Dear colleague,

The small-$\kappa$ formula $\delta=(4\sqrt2/3)\,\xi$ overestimates the energy of a normal–superconducting wall at $\kappa$ = 0.1 by more than half. For your work on the intermediate state of aluminium I first set out a calculation that is **wrong**, because it drops a correction of order $\sqrt\kappa$, and then mend it.

## Premises

I take Ginzburg–Landau theory as given, for a flat wall in an infinite superconductor at the critical field $H_c$. In SI units $B_c=\mu_0H_c=\Phi_0/(2\sqrt2\,\pi\xi\lambda)$, where $\Phi_0=\pi\hbar/e$, $\xi$ is the coherence length, $\lambda$ the penetration depth and $\kappa=\lambda/\xi$.

The coordinate $x$ across the wall is measured in units of $\xi$. The order parameter $f$ is real and equals 1 in the bulk superconductor. The vector potential $A$ lies along the wall, in units of $\Phi_0/2\pi\xi$, with its sign chosen so that $b=B/B_c=-\sqrt2\,\kappa A'$. The normal side has $f\to0$, $b\to1$ as $x\to-\infty$; the superconducting side has $f\to1$, $A\to0$ as $x\to+\infty$.

The wall energy per unit area is $\sigma=(B_cH_c/2)\,\delta$, or $\delta H_c^2/8\pi$ in Gaussian units. The length $\delta$ is the minimum over profiles of the excess Gibbs energy,

$$\frac{\delta}{\xi}=\min\int\varepsilon\,dx,\qquad \varepsilon=2f'^2+(1-f^2)^2+2(Af)^2+b^2-2b. \tag{1}$$

The density $\varepsilon$ vanishes in both bulk phases. The minimising profile obeys

$$f''=f^3-f+A^2f,\qquad \kappa^2A''=f^2A. \tag{2}$$

The first equation gives $\varepsilon=(1-b)^2-f^4+2(ff')'$, so that for a solution

$$\frac{\delta}{\xi}=\int\left[(1-b)^2-f^4\right]dx. \tag{3}$$

For the intermediate state I take a plate of thickness $D$ in a perpendicular field, divided into straight laminae of period $L$, with $\xi\ll L\ll D$. Each period contains two walls. I model the energy of the field distortion at the two faces as proportional to $L$, with a dimensionless coefficient $\varphi$ that depends on the applied field but not on $\delta$. The energy per unit plate area is then $B_cH_c\,(\delta D/L+\varphi L)$, which is least at

$$L=\sqrt{\delta D/\varphi}. \tag{4}$$

In place of your sample I use a model plate with the assumed values $\kappa$ = 0.1, $\xi$ = 1000 nm, $D$ = 5 mm and $\varphi$ = 0.02. They give $\lambda$ = 100 nm and $B_c$ = 2.33 mT. No measured property of aluminium enters, and the numbers below are the model's.

## The wrong attempt

**Line 1.** The field enters the superconductor over the distance $\lambda$, so $b=e^{-x/\kappa}$ for $x>0$. This tail contributes $\int_0^\infty(b^2-2b)\,dx=-3\kappa/2$ to (1). The correction is thus linear in the small number $\kappa$, and we drop it: $b=1$, $f=0$ for $x<0$, and $b=A=0$ for $x>0$.

**Line 2.** For $x>0$ equation (2) becomes $f''=f^3-f$, with the solution $f=\tanh(x/\sqrt2)$.

**Line 3.** Equation (3) gives

$$\frac{\delta_0}{\xi}=\int_0^\infty\left[1-\tanh^4\frac{x}{\sqrt2}\right]dx=\frac{4\sqrt2}{3}.$$

**Wrong answer.** The model plate has $\delta$ = 1.89 $\xi$, $\sigma$ = 4.06 × 10⁻⁶ J/m² and $L$ = 0.687 mm. The dropped tail would lower $\delta$ by a mere 8.0 per cent, to 1.74 $\xi$.

## The symptom

By (1), no admissible profile can have an energy below $\delta$. Yet a crude profile undercuts both of these values.

Keep $f=\tanh(x/\sqrt2)$ for $x>0$, but let the full field reach a depth $\ell$ into it: $b=1$ and $A=(\ell-x)/(\sqrt2\,\kappa)$ for $x<\ell$, and $b=A=0$ beyond. This profile does not solve (2), so it must be inserted in (1), not in (3). The terms in $f$ alone still give $4\sqrt2/3$ on $x>0$. The terms $b^2-2b$ give $-\ell$ there. Since $f\le x/\sqrt2$, the coupling term costs at most

$$\int_0^\ell\frac{(\ell-x)^2x^2}{2\kappa^2}\,dx=\frac{\ell^5}{60\kappa^2}.$$

The sum $-\ell+\ell^5/60\kappa^2$ is least at $\ell=12^{1/4}\sqrt\kappa$, whence

$$\frac{\delta}{\xi}\le\frac{4\sqrt2}{3}-\frac45\,12^{1/4}\sqrt\kappa. \tag{5}$$

For the model plate the right side is 1.41. The supposed minimum, 1.89, lies above it, and so does the supposedly corrected 1.74. Moreover, as $\kappa\to0$ the term in $\sqrt\kappa$ outweighs any term linear in $\kappa$, so no change in the coefficient $3/2$ can rescue the attempt.

## The faulty line

The fault is in line 1. By the second of equations (2), the local screening length is $\kappa/f$ in units of $\xi$. It equals $\lambda$ where $f=1$, but the field meets the superconductor where $f$ starts from zero. One penetration depth inside, the profile of the attempt gives $f$ = 0.0706, and the local screening length there is 14.2 $\lambda$.

Screening takes hold at the depth where $x$ is comparable to $\kappa/f$. With $f\approx x/\sqrt2$ this means $x\sim\sqrt\kappa$. Field and order parameter therefore overlap in a layer whose width is of order $\sqrt{\lambda\xi}$, here 316 nm. The field terms of $\varepsilon$ are of order one in this layer, so line 1 discards a term of order $\sqrt\kappa$ = 0.316 while treating it as one of order $\kappa$.

## The mended derivation

**Separating the limit.** Complete a square:

$$2f'^2+(1-f^2)^2=\left(\sqrt2f'-1+f^2\right)^2+2\sqrt2\,f'(1-f^2). \tag{6}$$

The last term integrates to $4\sqrt2/3$ for any profile that runs from $f=0$ to $f=1$. Now scale to the overlap layer with

$$x=\sqrt\kappa\,s,\qquad f=\tanh\left(\sqrt\kappa\,u\right),\qquad A=a/\sqrt\kappa .$$

With a dot for $d/ds$ we have $f'=(1-f^2)\dot u$ and $b=-\sqrt2\,\dot a$. Equation (1) becomes

$$\frac{\delta}{\xi}=\frac{4\sqrt2}{3}+\sqrt\kappa\,\min J_\kappa, \tag{7}$$

$$J_\kappa=\int\left[(1-f^2)^2\left(1-\sqrt2\,\dot u\right)^2+\frac{2a^2f^2}{\kappa}+\left(1+\sqrt2\,\dot a\right)^2-1\right]ds .$$

For fixed $u$ and $a$, the limit $\kappa\to0$ of this functional is

$$J_0=\int\left[\left(1-\sqrt2\,\dot u\right)^2+2a^2u^2+\left(1+\sqrt2\,\dot a\right)^2-1\right]ds,$$

which contains no $\kappa$. Because $(1-f^2)^2\le1$ and $f^2\le\kappa u^2$, we have $J_\kappa\le J_0$. Any trial pair inserted in $J_0$ thus bounds $\delta$ from above at every $\kappa$.

**Upper bound.** I round the corners of the crude profile with

$$P(z)=\frac{1+\operatorname{erf}z}{2},\qquad U(z)=zP(z)+\frac{e^{-z^2}}{2\sqrt\pi},$$

for which $dU/dz=P$, and take the mirror-image pair

$$u=\frac{w}{\sqrt2}\,U\!\left(\eta+\frac sw\right),\qquad a=\frac{w}{\sqrt2}\,U\!\left(\eta-\frac sw\right). \tag{8}$$

Here $w$ sets the width and $\eta$ the overlap. Using $(1-P)^2=(1-P)-P(1-P)$ and $\int P(1-P)\,dz=1/\sqrt{2\pi}$, one finds $J_0=-pw+qw^5$ with

$$p=2\eta+\sqrt{2/\pi},\qquad q=\frac12\int U^2(\eta+z)\,U^2(\eta-z)\,dz .$$

The best width is $w=(p/5q)^{1/4}$, where $J_0=-C_1$ with $C_1=4pw/5$. Every $\eta$ gives a bound, and I choose $\eta=3/5$. Then $p$ = 1.998, quadrature gives $q$ = 0.1461, and so $w$ = 1.286 and $C_1$ = 2.056.

**Lower bound.** To show that the correction is no larger than of order $\sqrt\kappa$, rearrange the density as

$$\varepsilon=2(f'-Af)^2+(1-f^2-b)^2+\left(\frac{\sqrt2}{\kappa}-2\right)bf^2+2(Af^2)'. \tag{9}$$

By (2), $A^2$ is convex. It vanishes at $+\infty$, so it cannot increase with $x$; as $A>0$ on the normal side, $b\ge0$. For $\kappa\le1/\sqrt2$ the first three terms of (9) are therefore non-negative.

Let $x_0$ be the last point at which $f$ takes a chosen value $f_0$, and let $A_0=A(x_0)$. By (9), the region $x<x_0$ contributes at least $2f_0^2A_0$. The region $x>x_0$ contributes three pieces:

- The terms in $f$ alone give at least $4\sqrt2/3-2\sqrt2f_0$, by (6).
- The terms $2(Af)^2+b^2$ are at least $2\sqrt2f_0Ab$, which integrates to $2\kappa f_0A_0^2$.
- The term $-2b$ integrates to $-2\sqrt2\,\kappa A_0$.

Adding the four contributions gives

$$\frac{\delta}{\xi}\ge\frac{4\sqrt2}{3}-2\left(f_0+\kappa A_0\right)\left(\sqrt2-f_0A_0\right).$$

Choose $f_0=\tfrac23\sqrt\kappa$ and minimise this quadratic over the unknown $A_0$. The result is $4\sqrt2/3-C_2\sqrt\kappa$, with $C_2=\tfrac{2\sqrt2}{3}+\tfrac32+\tfrac4{27}$, which is 2.591.

**Result.** For $0<\kappa\le1/\sqrt2$,

$$\frac{4\sqrt2}{3}-C_2\sqrt\kappa\;\le\;\frac{\delta}{\xi}\;\le\;\frac{4\sqrt2}{3}-C_1\sqrt\kappa. \tag{10}$$

Thus $\delta$ does tend to 1.89 $\xi$ as $\kappa\to0$, but from below and as slowly as $\sqrt\kappa$. Inserting the pair (8) in $J_\kappa$ itself sharpens the upper bound; I call the outcome the trial value.

Both bounds (10) drop from $\delta_0/\xi$ with infinite initial slope, as the plot of $\delta/\xi$ against $\kappa$ up to $1/\sqrt2$ shows. The true wall energy lies between them, as do the trial values, marked at five values of $\kappa$ that include the model plate's 0.1. The attempt, even with its linear tail, stays above the upper bound for every positive $\kappa$ in this range.

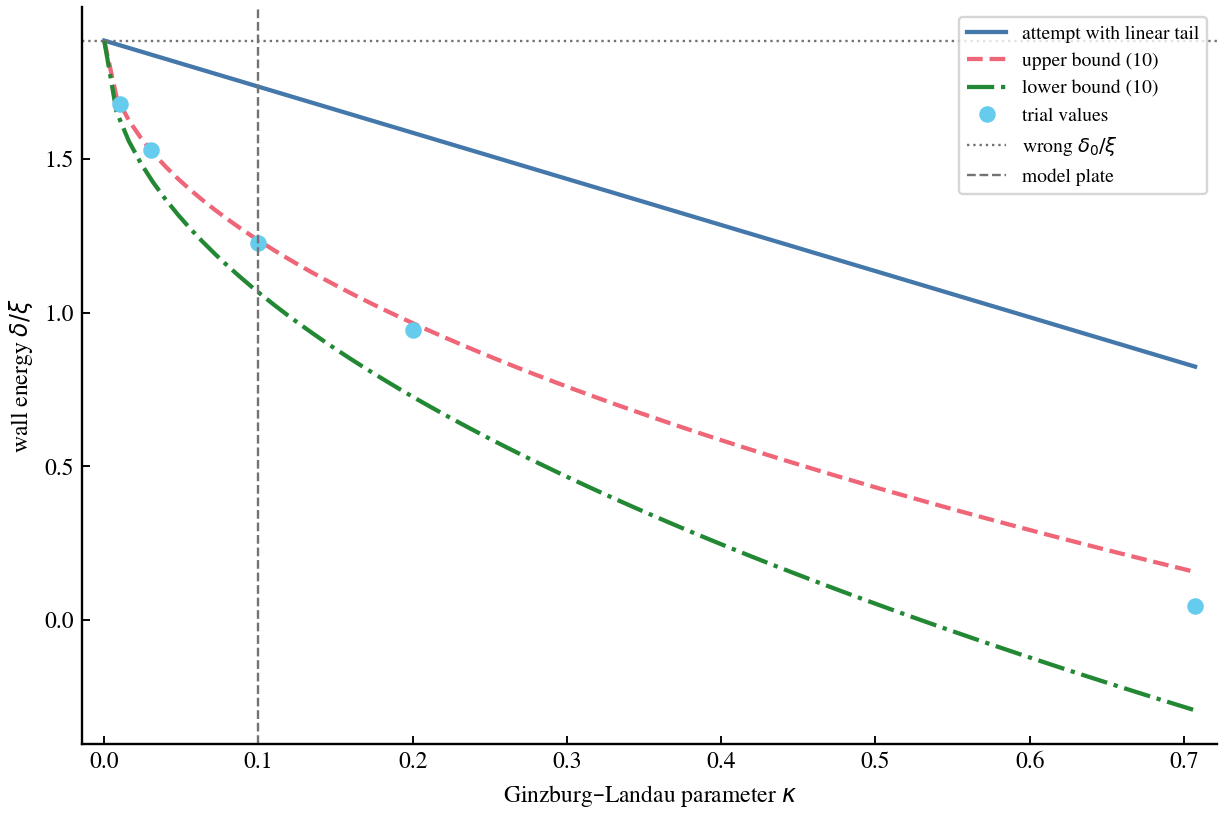

**The zero of the wall energy.** At $\kappa=1/\sqrt2$ the third term of (9) vanishes, and the last integrates to zero. Both squares vanish on the profile with $f'=Af$ and $A^2=f^2-1-2\ln f$, so $\delta=0$. The trial value there is 0.045 $\xi$. The mended calculation thus comes within a tenth of $\xi$ of this zero, whereas the attempt, even with its linear tail, gives 0.82 $\xi$.

**The opposite limit.** Equations (2) have the first integral $2f'^2+b^2=2(Af)^2+(1-f^2)^2$. For $\kappa\to\infty$ the profiles vary over $x\sim\kappa$, and the derivatives of $f$ drop out. Then $f=0$, $b=1$ where $A>1$, while $f^2=1-A^2$ and $b=A\sqrt{2-A^2}$ where $A<1$. The integrand of (3) becomes $2b(b-1)$, and $|dx|=\sqrt2\,\kappa\,dA/b$, so

$$\delta=2\sqrt2\,\lambda\int_0^1\left(A\sqrt{2-A^2}-1\right)dA=-\frac83\left(\sqrt2-1\right)\lambda .$$

This is −1.10 $\lambda$: the wall energy is negative in this limit, and its scale is $\lambda$.

## The size of the error

The table gives $\delta/\xi$ for the model plate and for three other assumed values of $\kappa$. The last column is the excess of the wrong $\delta_0$ over the trial value. Since the trial value is an upper bound, the true excess is at least this large.

| $\kappa$ | Lower bound (10) | Trial value | Upper bound (10) | Excess, per cent |
|---|---|---|---|---|
| 0.01 | 1.627 | 1.680 | 1.680 | 12.3 |
| 0.03 | 1.437 | 1.528 | 1.530 | 23.4 |
| 0.1 | 1.066 | 1.228 | 1.236 | 53.6 |
| 0.2 | 0.727 | 0.946 | 0.966 | 99.4 |

For the model plate, $\sigma$ lies between 2.30 × 10⁻⁶ and 2.65 × 10⁻⁶ J/m². The wrong 4.06 × 10⁻⁶ J/m² is too high by between 53.6 and 76.8 per cent.

By (4), the period lies between 0.516 and 0.554 mm. The wrong 0.687 mm is too long by between 23.9 and 33.0 per cent. These percentages depend on $\kappa$ and not on $\xi$, $D$ or $\varphi$, which cancel in the ratios.

The error changes sign if you work backwards from a measured period. Taking $\delta=\varphi L^2/D$ and dividing by $4\sqrt2/3$ would return a coherence length between 565 and 651 nm for a plate whose true value is 1000 nm.

Finally, for $\delta_0$ to exceed $\delta$ by no more than a tenth, (10) requires $C_1\sqrt\kappa\le\tfrac1{11}\cdot\tfrac{4\sqrt2}{3}$, that is, $\kappa\le$ 0.0070. If the $\kappa$ of your sample lies between this value and $1/\sqrt2$, the limiting formula overestimates its Ginzburg–Landau wall energy by more than a tenth, and (10) bounds that energy.